\section*{Definitions and result}

Units are $\hbar=c=1$, the metric is $(+,-,\dots,-)$ and the dimension is $d=4-2\epsilon$. The electron mass $m$ and the scale $\mu$ are real and positive. Put
\begin{equation}\label{meas}
\int_q\equiv\frac{(2\pi\mu)^{2\epsilon}}{i\pi^2}\int d^dq ,\qquad
P_0=q^2-m_0^2+i0 ,\qquad P_1=(q+p)^2-m_1^2+i0 .
\end{equation}
With $s=p^2$, the scalar one- and two-point functions are
\begin{equation}\label{def}
A_0(m)=\int_q\frac{1}{q^2-m^2+i0} ,\qquad
B_0(s;m_0,m_1)=\int_q\frac{1}{P_0P_1} .
\end{equation}
Two mass assignments are treated: $(m_0,m_1)=(m,m)$, the electron--positron bubble, and $(0,m)$, the photon--electron bubble. The threshold is $s_0=(m_0+m_1)^2$.

A rotation-invariant function in $N$ Euclidean dimensions, with $N$ not restricted to integers, is integrated with the measure
\begin{equation}\label{sphere}
d^Nk=\Omega_N\,k^{N-1}dk ,\qquad \Omega_N=\frac{2\pi^{N/2}}{\Gamma(N/2)} .
\end{equation}
Each loop integral is evaluated in an interval of $\epsilon$ where it converges and is then continued analytically in $\epsilon$. The integral is linear, Lorentz invariant and invariant under shifts of $q$. Scaleless integrals are set to zero, so $A_0(0)=0$. Logarithms and powers take their principal values, with the cut on the negative real axis.

With Euler's constant $\gamma_E$, define
\begin{equation}
D=\frac1\epsilon-\gamma_E+\ln4\pi ,\qquad L=\ln\frac{m^2}{\mu^2} .
\end{equation}
Since $\Gamma(\epsilon)=1/\epsilon-\gamma_E+O(\epsilon)$,
\begin{equation}\label{K}
K\equiv\left(\frac{4\pi\mu^2}{m^2}\right)^{\epsilon}\Gamma(\epsilon)=D-L+O(\epsilon) .
\end{equation}

The results to be derived are, up to terms of order $\epsilon$,
\begin{equation}\label{resA}
A_0(m)=m^2\,(D-L+1) ,
\end{equation}
\begin{equation}\label{resB}
B_0(s;m,m)=D-L+F(s) ,\qquad F(s)=2-b\ln\frac{b+1}{b-1} ,\qquad
b=\sqrt{1-\frac{4m^2}{s+i0}} ,
\end{equation}
\begin{equation}\label{resIm}
\mathrm{Im}\,B_0(s;m,m)=\pi\beta ,\qquad \beta=\sqrt{1-\frac{4m^2}{s}} ,\qquad s>4m^2 ,
\end{equation}
\begin{equation}\label{resOS}
B_0(m^2;0,m)=D-L+2 .
\end{equation}

\section*{Route 1: Feynman parameter and Wick rotation}

\subsection*{Master integral}

For $M^2>0$ and $n=1,2$ consider
\begin{equation}
J_n(M^2)=\int_\ell\frac{1}{(\ell^2-M^2+i0)^n} .
\end{equation}
The poles in $\ell^0$ lie at $\pm(\sqrt{\vec\ell^{\,2}+M^2}-i0)$, in the fourth and second quadrants. The integrand falls at least as $|\ell^0|^{-2}$, so the contour can be turned anticlockwise onto the imaginary axis. Set $\ell^0=i\ell_E^0$. Then $d^d\ell=i\,d^d\ell_E$ and $\ell^2=-\ell_E^2$, and
\begin{equation}
J_n=(-1)^n\frac{(2\pi\mu)^{2\epsilon}}{\pi^2}\int\frac{d^d\ell_E}{(\ell_E^2+M^2)^n} .
\end{equation}
This converges for $2-n<\epsilon<2$. Exponentiate the denominator and do the Gaussian integral with \eqref{sphere}:
\begin{equation}
\frac1{X^n}=\frac1{\Gamma(n)}\int_0^\infty d\tau\,\tau^{n-1}e^{-\tau X} ,\qquad
\int d^d\ell_E\,e^{-\tau\ell_E^2}=\left(\frac\pi\tau\right)^{2-\epsilon} .
\end{equation}
The integrand is positive, so the order of integration is free. The factors of $\pi$ combine into $(4\pi\mu^2)^\epsilon$, and the remaining integral is a Gamma function:
\begin{equation}\label{master}
\begin{aligned}
J_n&=(-1)^n\frac{(4\pi\mu^2)^\epsilon}{\Gamma(n)}\int_0^\infty d\tau\,\tau^{n-3+\epsilon}e^{-\tau M^2}\\
&=(-1)^n(4\pi\mu^2)^\epsilon\,\frac{\Gamma(n-2+\epsilon)}{\Gamma(n)}\,(M^2)^{2-n-\epsilon} .
\end{aligned}
\end{equation}

\subsection*{One-point function}

Take $n=1$, $M=m$ and $1<\epsilon<2$. With $\Gamma(\epsilon-1)=-\Gamma(\epsilon)/(1-\epsilon)$,
\begin{equation}\label{A1}
A_0(m)=-(4\pi\mu^2)^\epsilon\,\Gamma(\epsilon-1)\,m^{2-2\epsilon}=\frac{m^2K}{1-\epsilon} .
\end{equation}
Continue to small $\epsilon$. The term $\epsilon$ in the expansion of $1/(1-\epsilon)$ multiplies the pole of $K$ and leaves the constant $1$. This is \eqref{resA}.

\subsection*{Parameter form of the two-point function}

Both denominators have a positive imaginary part, so no point of the segment between them is zero, and
\begin{equation}
\frac1{P_0P_1}=\int_0^1\frac{dx}{[(1-x)P_0+xP_1]^2} .
\end{equation}
Complete the square with $\ell=q+xp$:
\begin{equation}
(1-x)P_0+xP_1=\ell^2-M^2+i0 ,\qquad M^2=(1-x)m_0^2+xm_1^2-x(1-x)s .
\end{equation}
For $0<x<1$, the condition $M^2>0$ reads $s<m_0^2/x+m_1^2/(1-x)$. The infimum of the right side is $s_0$. For real $s<s_0$, therefore, \eqref{master} applies with $n=2$ at each $x$. For $0<\epsilon<1/2$,
\begin{equation}\label{par}
B_0(s;m_0,m_1)=K\int_0^1dx\left(\frac{M^2}{m^2}\right)^{-\epsilon} .
\end{equation}
For non-real $s$, the imaginary part of $M^2$ is $-x(1-x)\,\mathrm{Im}\,s$ and does not vanish inside the interval. Hence \eqref{par} is analytic in the $s$ plane cut along $s\ge s_0$. The prescription $M^2-i0$ selects the upper edge of the cut, $s+i0$.

The $x$ integral is analytic at $\epsilon=0$. Expand it to first order and multiply by the pole of $K$:
\begin{equation}\label{log}
B_0(s;m_0,m_1)=D-L-\int_0^1dx\,\ln\frac{M^2-i0}{m^2}+O(\epsilon) .
\end{equation}

\subsection*{Equal masses}

Here $M^2=m^2-x(1-x)s$. Start with $s<0$, where $b>1$. Put $y=2x-1$ and use $s=4m^2/(1-b^2)$:
\begin{equation}
\frac{M^2}{m^2}=1-\frac{1-y^2}{1-b^2}=\frac{b^2-y^2}{b^2-1} .
\end{equation}
This is even in $y$, so the $x$ integral equals the integral over $0<y<1$. Splitting $b^2-y^2=(b+y)(b-y)$ gives
\begin{equation}
\int_0^1dy\,\ln(b^2-y^2)=(b+1)\ln(b+1)-(b-1)\ln(b-1)-2 .
\end{equation}
Subtract $\ln(b^2-1)=\ln(b+1)+\ln(b-1)$ and change the sign:
\begin{equation}\label{F1}
-\int_0^1dx\,\ln\frac{M^2}{m^2}=2-b\ln\frac{b+1}{b-1} .
\end{equation}
This is \eqref{resB} for $s<0$.

The right side of \eqref{F1} is even in $b$ and analytic for $b\notin[-1,1]$. It is thus an analytic function of $b^2$ outside $[0,1]$, that is, of $s$ outside the cut $s\ge4m^2$. The point $s=0$ is removable: $b\to\infty$ there and $F\to0$. By the identity theorem, \eqref{F1} holds in the whole cut plane.

For $0<s<4m^2$ put $b=i\kappa$. Then $F$ is real:
\begin{equation}\label{below}
F(s)=2-2\kappa\arctan\frac1\kappa ,\qquad \kappa=\sqrt{\frac{4m^2}{s}-1} .
\end{equation}
At threshold $\kappa\to0$ and $F=2$.

For $s>4m^2$, the shift $s+i0$ gives $b=\beta+i0$ with $0<\beta<1$. The ratio $(b+1)/(b-1)=1+2/(b-1)$ is then negative, with an infinitesimal negative imaginary part. Its logarithm has imaginary part $-\pi$, so
\begin{equation}\label{above}
F(s)=2-\beta\ln\frac{1+\beta}{1-\beta}+i\pi\beta .
\end{equation}
This is \eqref{resIm}. In \eqref{log} the same term comes from the interval $|2x-1|<\beta$. It has length $\beta$, and on it $M^2<0$ and $-\ln(M^2-i0)$ has imaginary part $+\pi$.

The real and imaginary parts of $F$ are compared across the three real regions of $s$, plotted against $u=\pm\sqrt{|s-4m^2|}/m$ with the sign of $s-4m^2$, a variable that turns the square-root behaviour at threshold into a kink. Below threshold $F$ is real, passes through zero at $s=0$ and rises to $F=2$ at $s=4m^2$. Above threshold the real part falls, while $\mathrm{Im}\,F=\pi\beta$ grows from zero towards $\pi$.

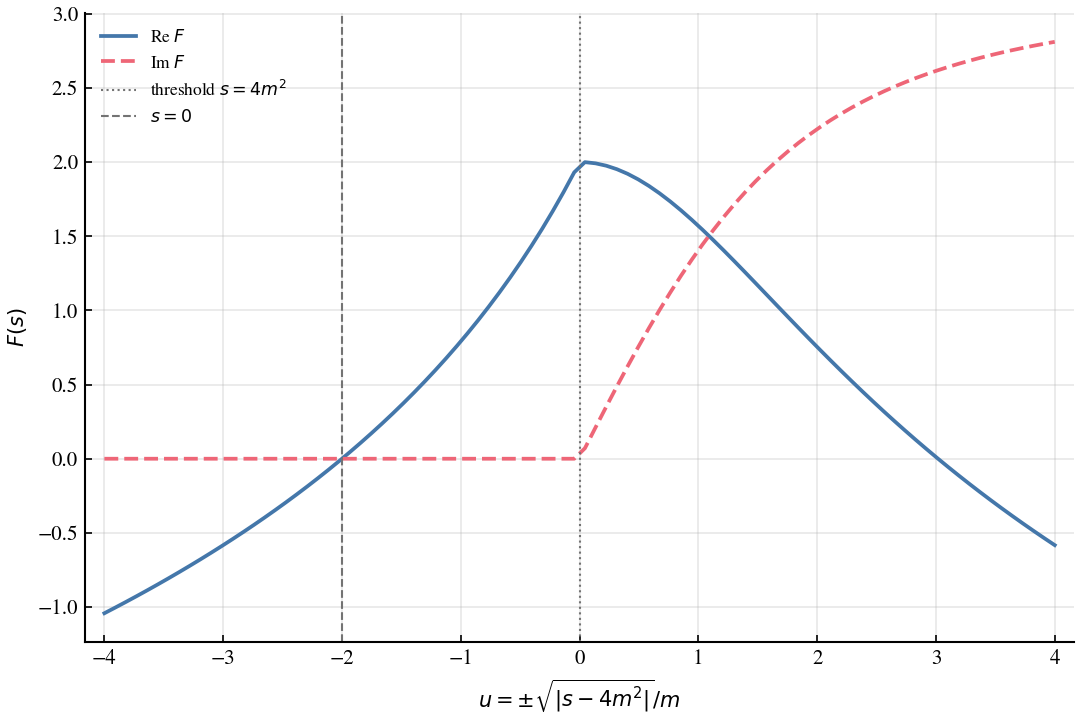

\subsection*{Photon--electron bubble}

For $(m_0,m_1)=(0,m)$ and $r=s/m^2$, one has $M^2=m^2x[1-(1-x)r]$. On the mass shell $r=1$, and $M^2=x^2m^2$ is still positive inside the interval. Equation \eqref{par} gives
\begin{equation}\label{OS1}
B_0(m^2;0,m)=K\int_0^1dx\,x^{-2\epsilon}=\frac{K}{1-2\epsilon} .
\end{equation}
The term $2\epsilon$ in the expansion multiplies the pole of $K$ and leaves the constant $2$. This is \eqref{resOS}.

Off the shell, for $r<1$, use \eqref{log} with
\begin{equation}
-\int_0^1dx\,\ln x=1 ,\qquad
-\int_0^1dx\,\ln[1-(1-x)r]=1+\frac{1-r}{r}\ln(1-r) .
\end{equation}
Add the two and continue in $s$ to the upper edge of the cut:
\begin{equation}\label{off}
B_0(s;0,m)=D-L+2+\frac{1-r}{r}\ln(1-r-i0)+O(\epsilon) .
\end{equation}
The last term vanishes as $r\to1$, in agreement with \eqref{OS1}.

\section*{Route 2: energy residues and spectral integral}

This route starts again from \eqref{def}. The denominators are not combined and the contour is not rotated.

\subsection*{Measure}

Split $d^dq=dq^0\,d^{d-1}q$, write $k=|\vec q\,|$, and integrate over $q^0$ first. For an integrand independent of the direction of $\vec q$, equations \eqref{meas} and \eqref{sphere} with $N=3-2\epsilon$ give
\begin{equation}\label{split}
\int_q=4C\int_0^\infty dk\,k^{2-2\epsilon}\int_{-\infty}^{\infty}\frac{dq^0}{i\pi} ,\qquad
C=\frac{(2\pi\mu)^{2\epsilon}\,\Omega_{3-2\epsilon}}{4\pi}
=(4\pi\mu^2)^\epsilon\frac{\Gamma(3/2)}{\Gamma(3/2-\epsilon)} .
\end{equation}
At $\epsilon=0$, $C=1$. Let $E=\sqrt{k^2+m^2}$. The substitution $t=k^2/E^2$ turns the radial integrals needed below into Euler's Beta integral:
\begin{equation}\label{rad}
\int_0^\infty dk\,\frac{k^{2a-1}}{E^{2\nu}}
=\frac{m^{2a-2\nu}}{2}\,\frac{\Gamma(a)\,\Gamma(\nu-a)}{\Gamma(\nu)} ,\qquad 0<a<\nu .
\end{equation}

\subsection*{One-point function}

Close the $q^0$ contour in the lower half-plane. It runs clockwise round the pole at $q^0=E-i0$, whose residue is $1/(2E)$:
\begin{equation}
\int\frac{dq^0}{i\pi}\,\frac1{(q^0)^2-E^2+i0}=-\frac1E .
\end{equation}
Apply \eqref{rad} with $a=3/2-\epsilon$ and $\nu=1/2$, which requires $1<\epsilon<3/2$. The factor $\Gamma(3/2-\epsilon)$ cancels against $C$, and $\Gamma(3/2)/\Gamma(1/2)=1/2$:
\begin{equation}\label{A2}
A_0(m)=-4C\int_0^\infty dk\,\frac{k^{2-2\epsilon}}{E}
=-(4\pi\mu^2)^\epsilon\,\Gamma(\epsilon-1)\,m^{2-2\epsilon}=\frac{m^2K}{1-\epsilon} .
\end{equation}
Expansion with \eqref{K} gives \eqref{resA}.

\subsection*{Spectral form of the two-point function}

Take $p$ timelike and go to its rest frame, $p=(W,\vec0\,)$ with $s=W^2$. Put $E_j=\sqrt{k^2+m_j^2}$. The poles in the lower half-plane are $q^0=E_0-i0$ and $q^0=E_1-W-i0$. Their residues give
\begin{equation}\label{res}
\begin{aligned}
\int\frac{dq^0}{i\pi}\,\frac1{P_0P_1}
&=-\frac1{E_0[(E_0+W)^2-E_1^2]}-\frac1{E_1[(E_1-W)^2-E_0^2]}\\
&=\frac{E_0+E_1}{E_0E_1\,[(E_0+E_1)^2-s-i0]} .
\end{aligned}
\end{equation}
The singularity of each term at $W=E_1-E_0$ cancels in the sum. The $i0$ in the last line follows from $E_j\to E_j-i0$. With \eqref{split},
\begin{equation}\label{kint}
B_0(s;m_0,m_1)=4C\int_0^\infty dk\,k^{2-2\epsilon}\,
\frac{E_0+E_1}{E_0E_1\,[(E_0+E_1)^2-s-i0]} .
\end{equation}
At large $k$ the integrand behaves as $k^{-1-2\epsilon}$, so convergence needs $\epsilon>0$. Take $0<\epsilon<1/2$.

Change the variable to the squared invariant mass of two free particles with opposite momenta:
\begin{equation}
s'=(E_0+E_1)^2 ,\qquad ds'=\frac{2s'k}{E_0E_1}\,dk .
\end{equation}
As $k$ runs from $0$ to $\infty$, $s'$ rises monotonically from $s_0$. Therefore
\begin{equation}\label{spec}
B_0(s;m_0,m_1)=\int_{s_0}^\infty ds'\,\frac{\rho(s')}{s'-s-i0} ,\qquad
\rho(s')=\frac{2C\,k^{1-2\epsilon}}{\sqrt{s'}} .
\end{equation}
This is an unsubtracted dispersion relation. It is analytic in the plane cut along $s\ge s_0$, and it defines the continuation to $s<0$.

Solving for the momentum gives $k=\frac12\sqrt{s'-4m^2}$ for equal masses and $k=(s'-m^2)/(2\sqrt{s'})$ for the photon--electron pair. At $\epsilon=0$,
\begin{equation}\label{rho}
\rho_{mm}(s')=\sqrt{1-\frac{4m^2}{s'}} ,\qquad \rho_{0m}(s')=1-\frac{m^2}{s'} .
\end{equation}
By the Sokhotski--Plemelj formula, the imaginary part of $1/(s'-s-i0)$ is $\pi\delta(s'-s)$. Hence $\mathrm{Im}\,B_0=\pi\rho(s)$ above threshold, and $B_0$ is real below it. For equal masses this is \eqref{resIm}.

\subsection*{Equal masses}

The pole in $\epsilon$ is isolated by evaluating \eqref{kint} at $s=0$. Use \eqref{rad} with $a=3/2-\epsilon$ and $\nu=3/2$:
\begin{equation}\label{B00}
B_0(0;m,m)=2C\int_0^\infty dk\,\frac{k^{2-2\epsilon}}{E^3}=K .
\end{equation}
Subtract this from \eqref{spec}, with $s$ off the cut:
\begin{equation}\label{sub}
B_0(s;m,m)-K=s\int_{4m^2}^\infty ds'\,\frac{\rho(s')}{s'(s'-s)} .
\end{equation}
The subtracted integral converges for $|\epsilon|<1/2$ and is analytic there, so $\epsilon=0$ can be set under the integral sign. Take $v=\rho_{mm}(s')$ as the variable:
\begin{equation}
s'=\frac{4m^2}{1-v^2} ,\qquad \frac{ds'}{s'}=\frac{2v\,dv}{1-v^2} ,\qquad
\frac{s}{s'-s}=\frac{1-v^2}{v^2-b^2} .
\end{equation}
The integrand becomes rational, and partial fractions give
\begin{equation}\label{F2}
\int_0^1\frac{2v^2\,dv}{v^2-b^2}=2+b\int_{-1}^1\frac{dv}{v-b}=2-b\ln\frac{b+1}{b-1} .
\end{equation}
For $s$ off the cut, $b$ lies outside $[-1,1]$. The argument of $v-b$ then changes by less than $\pi$ along the path, so the logarithm is the principal one. Equations \eqref{K}, \eqref{sub} and \eqref{F2} give \eqref{resB}, with the value on the cut taken as the limit from above.

\subsection*{Photon--electron bubble}

Now $E_0=k$ and $E_1=E$. On the mass shell the denominator of \eqref{kint} factorises:
\begin{equation}
(k+E)^2-m^2=2k\,(k+E) .
\end{equation}
The factor $k+E$ cancels. Use \eqref{rad} with $a=1/2-\epsilon$ and $\nu=1/2$, which requires $0<\epsilon<1/2$:
\begin{equation}\label{OS2}
B_0(m^2;0,m)=2C\int_0^\infty dk\,\frac{k^{-2\epsilon}}{E}
=K\,\frac{\Gamma(1/2-\epsilon)}{2\,\Gamma(3/2-\epsilon)}=\frac{K}{1-2\epsilon} .
\end{equation}
Expansion gives \eqref{resOS}. At $\epsilon=0$ the integrand is finite as the photon momentum $k$ goes to zero, and it behaves as $1/k$ at large $k$. The pole in \eqref{resOS} is therefore ultraviolet.

Off the shell, subtract \eqref{spec} at $s=m^2$. The subtracted integral again converges for $|\epsilon|<1/2$. At $\epsilon=0$, $\rho_{0m}(s')/(s'-m^2)=1/s'$, so
\begin{equation}
B_0(s;0,m)-B_0(m^2;0,m)=(s-m^2)\int_{m^2}^\infty\frac{ds'}{s'(s'-s-i0)}
=\frac{1-r}{r}\ln(1-r-i0) ,
\end{equation}
with $r=s/m^2$. This reproduces \eqref{off}.

\section*{Comparison and consequences}

\subsection*{Agreement at finite $\epsilon$}

Equations \eqref{A1} and \eqref{A2} coincide before expansion in $\epsilon$, as do \eqref{OS1} and \eqref{OS2}. For equal masses and $|s|<4m^2$, write
\begin{equation}
B_0(s;m,m)=K\sum_{n=0}^\infty\frac{\Gamma(n+\epsilon)}{\Gamma(\epsilon)}\,c_n\,r^n .
\end{equation}
Route 1 gives $c_n$ from the binomial series of \eqref{par}. Route 2 gives it from the geometric series of \eqref{kint}, with $\nu=n+3/2$ in \eqref{rad}:
\begin{equation}
c_n^{(1)}=\frac1{n!}\int_0^1dx\,x^n(1-x)^n=\frac{n!}{(2n+1)!} ,\qquad
c_n^{(2)}=\frac{\Gamma(3/2)}{4^n\,\Gamma(n+3/2)} .
\end{equation}
Both equal $1$ at $n=0$, and both have the ratio $c_{n+1}/c_n=1/(4n+6)$. The two representations thus agree at finite $\epsilon$. As $\epsilon\to0$, the terms with $n\ge1$ give $F=r/6+r^2/60+\dots$

One value from each real region, by \eqref{F1}, \eqref{below} and \eqref{above}, is
\begin{equation}
F(-4m^2)=-0.4929 ,\qquad F(2m^2)=0.4292 ,\qquad
F(8m^2)=0.7535+2.2214\,i .
\end{equation}

\subsection*{Slope at the mass shell}

Differentiate \eqref{off} for $r<1$:
\begin{equation}
m^2\,\frac{\partial B_0(s;0,m)}{\partial s}=-\frac1r-\frac{\ln(1-r)}{r^2} .
\end{equation}
The slope diverges logarithmically as $r\to1$, although the value has a limit. In \eqref{spec}, the linear zero of $\rho_{0m}$ at threshold cancels one power of $s'-m^2$, and the derivative has two. This divergence comes from $k\to0$ and is infrared.

\subsection*{Electron mass shift}

Take the Feynman gauge, with vertex $-ie\mu^\epsilon\gamma^\lambda$, photon propagator $-ig_{\lambda\sigma}/P_0$, electron propagator $i[\gamma\cdot(q+p)+m]/P_1$ and $\alpha=e^2/4\pi$. Call the one-loop insertion $-i\Sigma$, so that the resummed propagator is $i/(\gamma\cdot p-m-\Sigma)$. The contractions $\gamma^\lambda\gamma_\lambda=d$ and $\gamma^\lambda\gamma^\sigma\gamma_\lambda=(2-d)\gamma^\sigma$ give
\begin{equation}
\Sigma=\frac{\alpha}{4\pi}\left[(2-d)(B_0+B_1)\,\gamma\cdot p+d\,mB_0\right] ,\qquad
p^\lambda B_1\equiv\int_q\frac{q^\lambda}{P_0P_1} ,
\end{equation}
with masses $(0,m)$. On the shell $2q\cdot p=P_1-P_0$, so $2m^2B_1=A_0(0)-A_0(m)=-A_0(m)$. To first order in $\alpha$, the pole moves by the value of $\Sigma$ at $\gamma\cdot p=m$:
\begin{equation}
\begin{aligned}
\delta m&=\frac{\alpha m}{4\pi}\left[2B_0(m^2;0,m)+(1-\epsilon)\frac{A_0(m)}{m^2}\right]
=\frac{\alpha m}{4\pi}\,K\,\frac{3-2\epsilon}{1-2\epsilon}\\
&=\frac{\alpha m}{4\pi}\left[3(D-L)+4\right]+O(\epsilon) .
\end{aligned}
\end{equation}
The $\overline{\mathrm{MS}}$ scheme is defined by absorbing the term in $D$ into the mass counterterm. At $\mu=m$ the remainder is $\delta m/m=\alpha/\pi=0.002323$.

\section*{What each route assumes}

\subsection*{Both routes}

\begin{itemize}
\item The masses are real and non-negative, with $m>0$, and the propagators carry $+i0$. Reversing the side of the cut reverses the sign of $\mathrm{Im}\,B_0$.
\item The integrals are defined by continuation in $\epsilon$. The intervals used for $A_0$ and $B_0$ do not overlap, so each function is continued separately before the two are combined.
\item The measure is normalised as in \eqref{meas}. An extra factor $1+\eta\epsilon$ would add $\eta$ to $B_0$ and $\eta m^2$ to $A_0$. It would leave $F$ and $\mathrm{Im}\,B_0$ unchanged at $\epsilon=0$.
\item The limit $\epsilon\to0$ is taken at fixed $m$, $\mu$ and $s$.
\end{itemize}

\subsection*{Route 1}

\begin{itemize}
\item The $x$ and $q$ integrations are interchanged, and $q$ is shifted by $xp$. This uses convergence, for $0<\epsilon<1/2$ in $B_0$, and the shift invariance of the measure.
\item The Wick rotation uses $M^2>0$ for $0<x<1$. That covers real $s<s_0$ and the shell point of the photon--electron bubble. No particular frame for $p$ is chosen.
\item The Euclidean integral uses rotational symmetry in all $d$ dimensions. For $A_0$ it is evaluated in $1<\epsilon<2$.
\item The region above threshold is reached by continuation in $s$. The imaginary part follows from the branch of the logarithm.
\end{itemize}

\subsection*{Route 2}

\begin{itemize}
\item The measure factorises into one energy and $d-1$ spatial dimensions, and the energy is integrated first. Rotational symmetry is used in the spatial dimensions.
\item The momentum $p$ has a rest frame. Timelike $s$, including the cut, is computed directly, and $s\le0$ is reached by continuation.
\item The radial integrals converge: $1<\epsilon<3/2$ for $A_0$ and $0<\epsilon<1/2$ for $B_0$.
\item The dispersion relation is derived from \eqref{res}, with no appeal to unitarity. The imaginary part follows from the zero of the energy denominator.
\item Adding a real constant to $B_0$ does not change its discontinuity, so \eqref{rho} does not fix the subtraction constants. They are supplied by the regulated integrals \eqref{B00} and \eqref{OS2}.
\end{itemize}